# Contact resistivity of graphene under a metal: limits and scaling

## Statement

Let each state of a two-dimensional channel escape into the metal above it at an energy-independent rate $\Gamma/\hbar$, with $\Gamma$ the full level width. Assume low bias, local equilibrium in each layer at temperature $T$, and sharp levels: all widths are small against $\max(|\mu|,k_BT)$, with the chemical potential $\mu$ measured from the band edge or Dirac point. The specific contact resistivity is

$$\rho_c=\frac{\hbar}{e^2D_T\Gamma},\qquad D_T=\int D(E)\left(-\frac{\partial f}{\partial E}\right)dE,\tag{1}$$

where $f$ is the Fermi function and $D$ the density of states per area, including spin and valley degeneracies $g_s,g_v$. A degenerate parabolic band of mass $m$ has $D_T=g_sg_vm/(2\pi\hbar^2)$. For graphene, modelled by $E=\pm\hbar vk$ and $g_sg_v=4$,

$$\rho_c=\frac{\pi\hbar^3v^2}{2e^2\Gamma k_BT\,F(x)},\qquad F(x)=2\ln\left(2\cosh\frac x2\right),\qquad x=\frac{|\mu|}{k_BT}.\tag{2}$$

For an edge-fed contact of length $L$, assume an equipotential metal, uniform $\mu$, and diffusion with an energy-independent transport time $\tau\ll\min(\hbar/\Gamma,L/v)$. Its resistance times width is

$$r=\frac{\rho_c}{L_T}\coth y,\qquad y=\frac{L}{L_T},\qquad L_T=v\sqrt{\frac{\hbar\tau}{2\Gamma}}.\tag{3}$$

## Dimensions and regimes

The seven quantities $e^2r/\hbar$, $L$, $\hbar v$, $\Gamma$, $\hbar/\tau$, $\mu$ and $k_BT$ involve two dimensions, length and energy, and form five dimensionless groups. Equations (2) and (3) reduce these to three:

$$\frac{e^2\Gamma k_BT\,Lr}{\hbar^3v^2}=\frac{\pi y\coth y}{2F(x)}.$$

| Regime | Leading term and correction | Scaling |
|---|---|---|
| Degenerate, $x\gg1$ | $\rho_c\simeq\dfrac{\pi\hbar^3v^2}{2e^2\Gamma\lvert\mu\rvert}\left[1-\dfrac{2\exp(-x)}{x}\right]$ | $\rho_c\propto1/(\Gamma\lvert\mu\rvert)$ |
| Thermal, $x\ll1$ | $\rho_c\simeq\dfrac{\pi\hbar^3v^2}{4\ln2\;e^2\Gamma k_BT}\left[1-\dfrac{x^2}{8\ln2}\right]$ | $\rho_c\propto1/(\Gamma T)$ |
| Short, $y\ll1$ | $r\simeq(\rho_c/L)(1+y^2/3)$ | $r\propto1/(\Gamma L)$ |
| Long, $y\gg1$ | $r\simeq(\rho_c/L_T)[1+2\exp(-2y)]$ | $r\propto(\Gamma\tau)^{-1/2}$ |

The leading terms cross at $x=2\ln2$ and at $y=1$, the latter meaning $\Gamma=\Gamma_\times=\hbar v^2\tau/(2L^2)$.

## Proof

Raise the channel's electrochemical potential by $eV$ and count currents along the electron flow. Escape minus return gives the current density

$$J=\frac{e\Gamma}{\hbar}\int D(E)\,[f(E-eV)-f(E)]\,dE.$$

Linearising to $J=V/\rho_c$ proves (1). State counting gives $D=g_sg_vk/(2\pi|dE/dk|)$, which is the parabolic constant above or, for graphene, $2|E|/(\pi\hbar^2v^2)$. Integration by parts on each side of $E=0$ yields

$$\int|E|\left(-\frac{\partial f}{\partial E}\right)dE=k_BT\,\{\ln[1+\exp x]+\ln[1+\exp(-x)]\}=k_BT\,F(x),$$

proving (2). Inverting $F\simeq x+2\exp(-x)$ and $F\simeq2\ln2+x^2/4$ gives the first two rows.

The Einstein relation fixes the sheet resistance through $1/R_s=e^2D_Tv^2\tau/2$. At distance $s$ from the edge, the sheet current per width $j$ obeys $dj/ds=-V/\rho_c$ and $dV/ds=-R_sj$. With $j(L)=0$,

$$V\propto\cosh\frac{L-s}{L_T},\qquad L_T^2=\frac{\rho_c}{R_s}=\frac{\hbar v^2\tau}{2\Gamma}.$$

Since $D_T$ cancels, $L_T$ is independent of $\mu$ and $T$ at fixed $\tau$ and $\Gamma$. Forming $r=V(0)/j(0)$ proves (3), and expanding $\coth y$ gives the last two rows.

## Model of graphene under Ni

Take $T$ = 300 K and $L$ = 2 µm. Assume intact linear bands with $v$ = 10⁶ m/s, $\mu$ = 0.2 eV, $\Gamma$ = 0.1 meV and $\tau$ = 200 fs. The results belong to this model.

| Quantity | Value |
|---|---|
| $x$ | 7.74 |
| $\rho_c$ | 140 Ω µm² |
| $\rho_c$ at $\mu=0$ | 780 Ω µm² |
| Crossover $\lvert\mu\rvert=2\ln2\;k_BT$ | 35.8 meV |
| $L_T$ | 0.811 µm |
| $y$ | 2.47 |
| $r$ | 175 Ω µm |
| $\Gamma_\times$ | 0.0165 meV |

The contact lies on the degenerate and long sides of the crossovers.

The resistivity levels off at 780 Ω µm² for small $|\mu|$ and falls as $1/|\mu|$ for large $|\mu|$; at the crossover, 35.8 meV, it lies 24% below both leading terms. The plot compares Eq. (2) with these terms at fixed $T$ = 300 K, $\Gamma$ = 0.1 meV and $v$ = 10⁶ m/s. At the model's $\mu$ = 0.2 eV, the full result is indistinguishable from the degenerate limit.

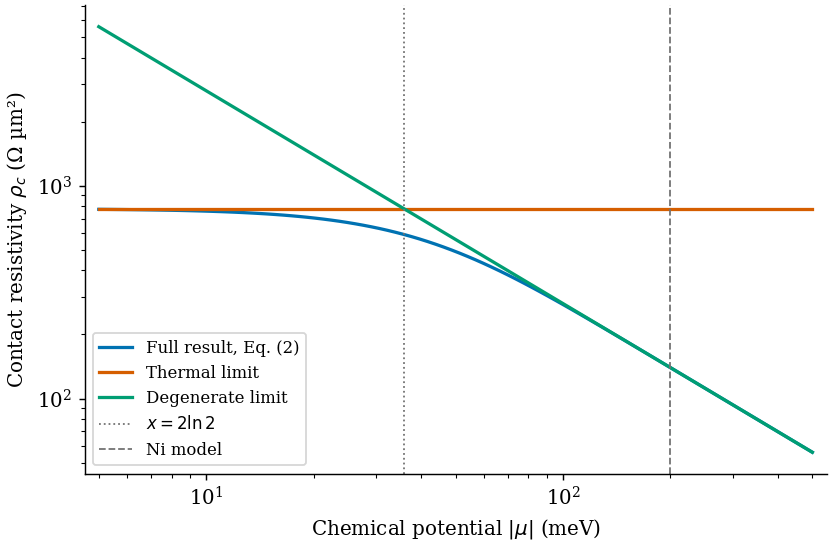

For a van der Waals gap of width $d$, assume $\Gamma\propto\exp(-2\kappa d)$, where $\kappa=(2m_e\phi/\hbar^2+K^2)^{1/2}$ is the vacuum decay constant at barrier height $\phi$ and in-plane wave number $K$. Assume $K$ = 17 nm⁻¹ and set $\phi$ equal to the work function of polycrystalline Ni, 5.02 eV (compiled value, Tran 2019). At fixed $\mu$, $\rho_c$ then grows tenfold per $\ln10/(2\kappa)$ = 0.0561 nm of added gap, and the long-contact $r$ per twice that distance.